# Why is the minimum-time control bang-bang, and where does it switch?

**Question**

I want to turn a silicon micromirror from one tilt to another as quickly as possible with a limited drive torque. Treating it as a free rigid rotor gives an equation of the form

$$m\ddot x=u,\qquad |u|\le F .$$

I tried the calculus of variations. With $v=\dot x$ I introduced multipliers $p_x$ and $p_v$, formed $H=p_xv+p_vu/m$, and set $\partial H/\partial u=0$. That gives $p_v=0$. The multiplier equation $\dot p_v=-p_x$ then gives $p_x=0$, and I am left with no equation for $u$.

What replaces the stationarity condition? How does one find when to reverse the drive, and how does one prove that no other control is faster?

**Answer**

The condition $\partial H/\partial u=0$ has to be replaced by the condition that $u$ *maximises* $H$ over the interval $[-F,F]$. This is Pontryagin's principle. For your system it follows from a convexity argument, so I will derive it, use it to construct a control, and then prove that this control is the unique fastest one.

## 1. Premises

The equations of motion are

$$\dot x=v,\qquad \dot v=\frac{u}{m},\qquad |u(t)|\le F. \tag{1}$$

- The inertia $m>0$ and the bound $F>0$ are constants. Write $A=F/m$ for the largest acceleration.
- The control $u$ is the whole force. There is no spring or damping term, and no constraint on $x$ or $v$.
- Any measurable $u(t)$ within the bound is admissible, so jumps are allowed. Controls that agree almost everywhere count as the same control.
- The coordinate $x$ is measured from the target. The task is to go from a given state $(x_0,v_0)\ne(0,0)$ at $t=0$ to the state $(0,0)$ in the least time $T$.

Integrating (1) gives the state at any time $T$:

$$v(T)=v_0+\frac1m\int_0^T u\,dt,\qquad x(T)=x_0+v_0T+\frac1m\int_0^T (T-t)\,u\,dt. \tag{2}$$

## 2. The maximum principle for this system

Let $\mathcal R(T)$ be the set of states $(x(T),v(T))$ produced by all admissible controls. A weighted average of two admissible controls is admissible, and by (2) it produces the same weighted average of their end states. Hence $\mathcal R(T)$ is convex.

Suppose that $T$ is the minimum time and that $u^*$ achieves it. Section 6 will show that such a control exists.

**The origin lies on the boundary of $\mathcal R(T)$.** If it were an interior point, we could choose three points of $\mathcal R(T)$ forming a triangle with the origin strictly inside. Each vertex is the end of an admissible trajectory. Trajectories are continuous, so for small enough $\varepsilon>0$ their three states at time $T-\varepsilon$ still enclose the origin. By convexity the origin would then belong to $\mathcal R(T-\varepsilon)$, contradicting the minimality of $T$.

A convex set in the plane has a supporting line at each boundary point. There is therefore a pair $(a,b)\ne(0,0)$ such that

$$a\,x(T)+b\,v(T)\le 0$$

for every admissible control, with equality for $u^*$. In other words, $u^*$ maximises this linear function of the end state.

**The costate turns this into a condition at each instant.** Define

$$p_x=a,\qquad p_v(t)=b+a\,(T-t). \tag{3}$$

These functions solve your multiplier equations,

$$\dot p_x=-\frac{\partial H}{\partial x}=0,\qquad \dot p_v=-\frac{\partial H}{\partial v}=-p_x,\qquad H=p_xv+\frac{p_vu}{m}.$$

Along any trajectory of (1),

$$\frac{d}{dt}\,(p_xx+p_vv)=p_xv-p_xv+\frac{p_vu}{m}=\frac{p_vu}{m}.$$

Integration from $0$ to $T$ gives

$$a\,x(T)+b\,v(T)=p_xx_0+p_v(0)\,v_0+\frac1m\int_0^T p_v\,u\,dt. \tag{4}$$

The first two terms on the right do not depend on the control, so $u^*$ maximises the integral. Since $p_vu\le F|p_v|$ at each instant, the integral is at most $F\int_0^T|p_v|\,dt$. It reaches that value if and only if, almost everywhere,

$$u^*(t)=F\,\operatorname{sgn}p_v(t)\qquad\text{wherever }p_v(t)\ne0. \tag{5}$$

This is the maximum principle: there is a nonzero costate for which the optimal control maximises $H$ at almost every instant. Your stationarity condition looks for a maximum inside $(-F,F)$. But $H$ is linear in $u$ with slope $p_v/m$, so for $p_v\ne0$ its maximum is at an end of the interval.

## 3. At most one switch

By (3), $p_v$ is a linear function of time. It cannot vanish identically, because that would require $a=b=0$. It therefore has at most one zero.

Equation (5) now says that an optimal control takes the values $+F$ and $-F$ and changes sign at most once. Such a control is called *bang-bang*. An optimal trajectory thus consists of one or two arcs of constant acceleration.

## 4. The switching curve

On the last arc let $u=\sigma F$, with $\sigma=\pm1$. Integrating backwards from the origin at time $T$ gives

$$v=-\sigma A\,(T-t),\qquad x=\tfrac12\sigma A\,(T-t)^2 .$$

Eliminating $T-t$ gives $x=\tfrac{1}{2}\sigma v^2/A$. Before arrival $\sigma=-\operatorname{sgn}v$, so the two possible last arcs join into the single curve

$$\boxed{\,x=-\frac{1}{2}\,\frac{m\,v\,|v|}{F}\,} \tag{6}$$

A switch is the beginning of the last arc, so it must occur on this curve. To distinguish the two sides of the curve, define

$$s=x+\frac{1}{2}\,\frac{v|v|}{A}.$$

Since $d(v|v|)/dv=2|v|$, its rate of change along a trajectory is

$$\dot s=v+|v|\,\frac{u}{F}.$$

For $u=+F$ this is $v+|v|\ge0$, and for $u=-F$ it is $v-|v|\le0$. A first arc that starts with $s>0$ must therefore use $u=-F$ to reach the curve, and one that starts with $s<0$ must use $u=+F$. The candidate control, written as a feedback law, is

$$u^*=\begin{cases}-F\operatorname{sgn}s, & s\ne0,\\ -F\operatorname{sgn}v, & s=0,\ v\ne0,\end{cases} \tag{7}$$

with the drive turned off on arrival at the origin.

## 5. Switching time and arrival time

Let $s_0$ be the initial value of $s$, and first take $s_0>0$. The first arc is

$$v=v_0-At,\qquad x=x_0+v_0t-\frac{At^2}{2},$$

on which $x+\tfrac{1}{2}v^2/A$ is constant. While $v\ge0$, $s$ does not change, so the arc meets the curve on the branch with $v<0$, where $x=\tfrac{1}{2}v^2/A$. Call the velocity there $-w$. Equating the values of the constant at the start and at the meeting point gives

$$x_0+\frac{1}{2}\,\frac{v_0^2}{A}=\frac{w^2}{A},\qquad w=\sqrt{Ax_0+\tfrac12v_0^2}. \tag{8}$$

The meeting does take place at a positive time. For $v_0\ge0$ we have $w^2=As_0>0$, and for $v_0<0$ we have $w^2=As_0+v_0^2>v_0^2$. In both cases $w$ is real and $v_0+w>0$.

The first arc changes the velocity from $v_0$ to $-w$, and the second brings it from $-w$ to zero in a time $w/A$. The switching time and the arrival time are therefore

$$t_s=\frac{v_0+w}{A},\qquad T=\frac{v_0+2w}{A}. \tag{9}$$

The case $s_0<0$ follows from the symmetry $(x,v,u)\to(-x,-v,-u)$ of (1). If $s_0=0$, the state is already on a last arc and arrives at $T=|v_0|/A$ without a switch.

## 6. No other control is as fast

So far we have used necessary conditions. To prove sufficiency, take the candidate $u^*$ for $s_0>0$, with $t_s$ and $T$ from (9), and choose

$$p_x=-1,\qquad p_v=t-t_s .$$

This has the form (3), with $a=-1$ and $b=T-t_s$, and it satisfies $u^*=F\operatorname{sgn}p_v$.

Let any admissible control $u$ reach the origin at a time $T'\le T$. Extend it by $u=0$ on $(T',T]$, so that its trajectory stays at the origin until $T$. Both controls now have the same initial state and the same state at $T$. Identity (4) holds for every admissible control, so we may write it for each and subtract:

$$0=\int_0^T p_v\,(u^*-u)\,dt=\int_0^T|p_v|\,\bigl(F-u\operatorname{sgn}p_v\bigr)\,dt .$$

The last integrand is nonnegative, so it vanishes almost everywhere. Because $p_v$ has a single zero, $u=u^*$ almost everywhere. If $T'$ were less than $T$, there would be an interval with $u=0$ and $|u^*|=F$, which is a contradiction. Hence $T'=T$ and the two controls coincide.

For $s_0<0$ reverse the signs. For $s_0=0$ the same argument works with $p_x=0$ and $p_v=-\operatorname{sgn}v_0$. Under the premises of Section 1, a minimum-time control therefore exists for every initial state, is unique, and is given by (7).

## 7. Rest-to-rest transfer

Put $x_0=d>0$ and $v_0=0$. Equation (8) gives $w=\sqrt{Fd/m}$, which is the peak speed, and (9) gives

$$t_s=\sqrt{\frac{md}{F}},\qquad \boxed{\,T=2\sqrt{\frac{md}{F}}\,}$$

The trajectory is

$$x(t)=\begin{cases}d-At^2/2, & 0\le t\le t_s,\\ A\,(T-t)^2/2, & t_s\le t\le T.\end{cases}$$

The switch comes at half the time and at half the distance, $x(t_s)=d/2$. By the formula for $T$, halving the transfer time at fixed $m$ and $d$ requires four times the force.

## 8. The micromirror

Model the silicon mirror as a rigid rotor about a fixed axis, with no hinge stiffness and no damping. Then $J\ddot\theta=\tau$ with $|\tau|\le\tau_{\max}$, where $\theta$ is the tilt measured from the target. This is (1) with the replacements $x\to\theta$, $m\to J$, $u\to\tau$ and $F\to\tau_{\max}$.

Take an assumed moment of inertia $J$ = 1.0 × 10⁻¹⁴ kg m² and an assumed torque bound $\tau_{\max}$ = 1.0 × 10⁻⁷ N m. The results below belong to this model. The mirror starts at rest at $\theta_0$ = 0.08 rad.

The largest angular acceleration is $A=\tau_{\max}/J$ = 1.00 × 10⁷ rad/s². The trajectory of Section 7 and its time derivative give the following motion.

| Instant | Time (ms) | Tilt (rad) | Angular velocity (rad/s) | Torque |
|---|---|---|---|---|
| $0$ | 0 | 0.0800 | 0 | $-\tau_{\max}$ begins |
| $T/4$ | 0.0447 | 0.0700 | −447 | $-\tau_{\max}$ |
| $T/2$ | 0.0894 | 0.0400 | −894 | reverses |
| $3T/4$ | 0.134 | 0.0100 | −447 | $+\tau_{\max}$ |
| $T$ | 0.179 | 0 | 0 | turned off |

The drive reverses after 0.0894 ms, when the state reaches the curve $\theta=-J\dot\theta|\dot\theta|/(2\tau_{\max})$ at the peak angular speed of 894 rad/s. The mirror comes to rest on target at

$T=2\sqrt{J\theta_0/\tau_{\max}}$ = 0.179 ms,

and by Section 6 every other torque history within the bound that completes this slew takes longer.

Where in the phase plane does the drive reverse? The plot shows the switching curve (6) and the trajectory from rest at $\theta_0$ = 0.08 rad, with $A$ = 1.00 × 10⁷ rad/s². Moving from right to left, the mirror gains speed under $-\tau_{\max}$ until it meets the curve at $\theta_0/2$ = 0.0400 rad and $\dot\theta$ = −894 rad/s, and then brakes under $+\tau_{\max}$ along the curve itself to the origin.

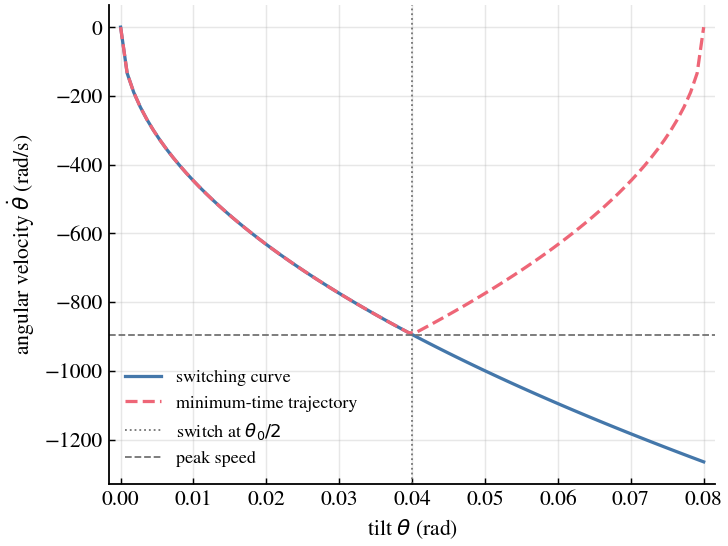

